# Thermopower at high temperature: which states may a site occupy?

## Model and conventions

The model is a chain of TCNQ molecules with one orbital per molecule, nearest-neighbour hopping $t$ and on-site repulsion $U$. The filling $n$ is the mean number of electrons per molecule, so a full band has $n=2$ and a quarter-filled one has $n=1/2$. The temperature is 300 K. The assumed parameters are $U=$ 1 eV and $t=$ 1 meV, which give $kT/t=$ 25.9 and $U/kT=$ 38.7. The chain is assigned a thermopower of −60 µV/K as a given reading.

Electrons carry the charge $q=-e$ with $e>0$. The thermopower is $S=\mathcal E/\nabla T$ at zero current, where $\mathcal E=-\nabla(\mu+q\phi)/q$ is the electrochemical field and $\phi$ the electric potential. With $E^*$ the mean energy transported per electron in an isothermal current,

$$S=\frac{E^*-\mu}{qT}.$$

Energies are counted from the orbital level. Two premises define the Heikes limit:

- $t/kT\to0$, so the grand partition function is a product over sites.
- $E^*/kT\to0$, so that $S=-\mu/(qT)=\mu/(eT)$.

With the fugacity $z=e^{\mu/kT}$ this reads

$$S=\frac{k}{e}\ln z .$$

What remains is to find $z$ at the given filling.

## Wrong attempt

> **This attempt is wrong. Its result must not be used for this chain.**
>
> The temperature is far above the hopping scale, so all four states of a site are treated as equal in energy: empty, spin up, spin down and doubly occupied. The partition function of one site is then
>
> $$\Xi=1+2z+z^2=(1+z)^2 .$$
>
> The filling follows as
>
> $$n=z\frac{d\ln\Xi}{dz}=\frac{2z}{1+z},\qquad z=\frac{n}{2-n},$$
>
> and the thermopower as
>
> $$S=-\frac{k}{e}\ln\frac{2-n}{n}.$$
>
> At $n=1/2$ this is $-(k/e)\ln3=$ −94.7 µV/K.

## The symptom

The result misses the reading by 34.7 µV/K. This shows that something is off, but not what. A test of the occupation probabilities finds the cause.

Let $P_0$, $P_\uparrow$, $P_\downarrow$ and $P_2$ be the probabilities of the four site states. In equilibrium the fugacity cancels from the ratio

$$\frac{P_0P_2}{P_\uparrow P_\downarrow}=e^{-U/kT},$$

which is 1.6 × 10⁻¹⁷ for this chain. The attempt has $P_0=(1-n/2)^2$, $P_2=(n/2)^2$ and $P_\uparrow=P_\downarrow=(n/2)(1-n/2)$. Its ratio is 1, as if $U$ were zero. At quarter filling it puts two electrons on one molecule in 16, although each such pair costs 38.7 times $kT$.

## The faulty line

The fault is in $\Xi=1+2z+z^2$. The last term lacks its Boltzmann factor. The condition $kT\gg t$ removes the hopping from the partition function, but it does not remove $U$. Setting the factor to 1 requires the separate condition $kT\gg U$. Here $kT$ would equal $U$ at 1.16 × 10⁴ K, far above the temperature of the chain.

## Mended derivation

Write $w=e^{-U/kT}$. The partition function of one site is

$$\Xi=1+2z+wz^2,$$

and the filling is

$$n=\frac{2z+2wz^2}{1+2z+wz^2}.$$

Multiplying out gives a quadratic equation for $z$:

$$w(2-n)z^2+2(1-n)z-n=0 .$$

Its positive root, written so that $w\to0$ causes no division by zero for $n<1$, is

$$z=\frac{n}{(1-n)+\sqrt{(1-n)^2+wn(2-n)}} .$$

The two temperature ranges are the two ends of this expression.

**Range $t\ll kT\ll U$, with $n<1$.** Here $w\to0$, the root becomes $z=n/[2(1-n)]$, and

$$\boxed{S=-\frac{k}{e}\ln\frac{2(1-n)}{n}}$$

The sign changes where $2(1-n)=n$, at $n=2/3$.

**Range $kT\gg U$ and $kT\gg t$.** Here $w\to1$, the square root becomes 1, and $z=n/(2-n)$. This is the formula of the attempt, now with the condition it needs.

The chain belongs to the first range. At $n=1/2$,

$$S=-\frac{k}{e}\ln2,$$

which is −59.7 µV/K. It differs from the reading by 0.27 µV/K.

### Check by counting states

Without double occupancy, a long chain has an entropy per site of

$$\frac{s}{k}=-n\ln n-(1-n)\ln(1-n)+n\ln2 .$$

The first two terms count the arrangements of occupied sites, and the last counts the spins. In the limit considered the energy does not depend on $n$, so $\mu=-T\,ds/dn$ and

$$S=-\frac1e\frac{ds}{dn}=-\frac{k}{e}\left[\ln\frac{1-n}{n}+\ln2\right].$$

This is the boxed result. At quarter filling the arrangement term vanishes, and the thermopower comes from the spin term $\ln2$.

## The same count for ions with multiplets

Let a fraction $x$ of the ions be oxidised, with degeneracy $g_2$. The others hold one more electron and have degeneracy $g_1$. The premises are that no other charge states or multiplets are occupied, that hopping is small compared with $kT$, and that $E^*/kT\to0$ when energies are counted from the energy needed to add the electron. The statistical weights are $g_2$ and $g_1z$, so

$$\frac{1-x}{x}=\frac{g_1}{g_2}z,\qquad S=-\frac{k}{e}\ln\left[\frac{g_1}{g_2}\,\frac{x}{1-x}\right].$$

For the chain, an empty molecule is the oxidised state: $g_2=1$, $g_1=2$ and $x=1-n$. The boxed formula returns.

## Size of the error

Subtracting the mended result from the wrong one at equal filling gives

$$\Delta S=-\frac{k}{e}\ln\frac{2-n}{2(1-n)} .$$

At $n=1/2$ this is $-(k/e)\ln(3/2)$.

The thermopower $S$ is plotted against the filling $n$ for the mended result in the limit $w\to0$ and for the wrong attempt, which sets $w=1$; the horizontal line is the reading of −60 µV/K. The gap between the curves widens as $n$ grows, and only the mended curve changes sign, at $n=2/3$. The reading meets the mended curve close to quarter filling, but the wrong one only at $n=$ 0.665.

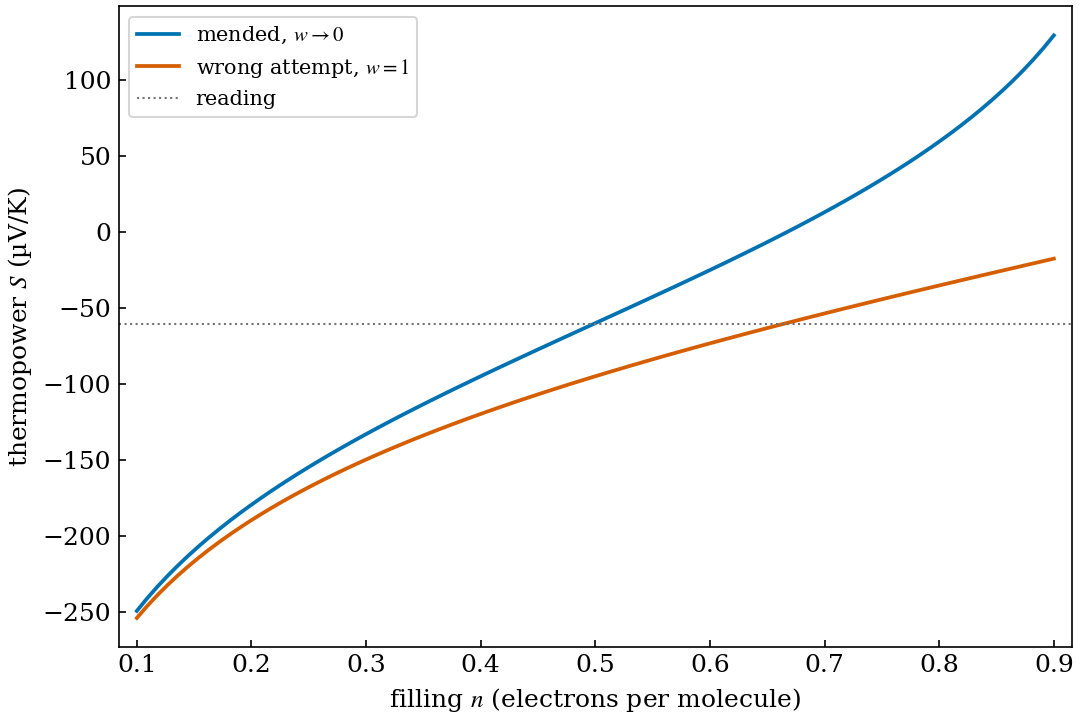

| Quantity at quarter filling | Value |
|---|---|
| Wrong attempt | −94.7 µV/K |
| Mended result | −59.7 µV/K |
| Error $\Delta S$ | −34.9 µV/K |
| Excess in magnitude, relative to the mended result | 58.5 % |

The slip also spoils a filling deduced from the reading. With $X=e^{-eS/k}$, the wrong formula inverts to $n=2/(1+X)$ and gives $n=$ 0.665. The mended formula inverts to $n=2/(2+X)$ and gives $n=$ 0.499, against the model's filling of 0.5.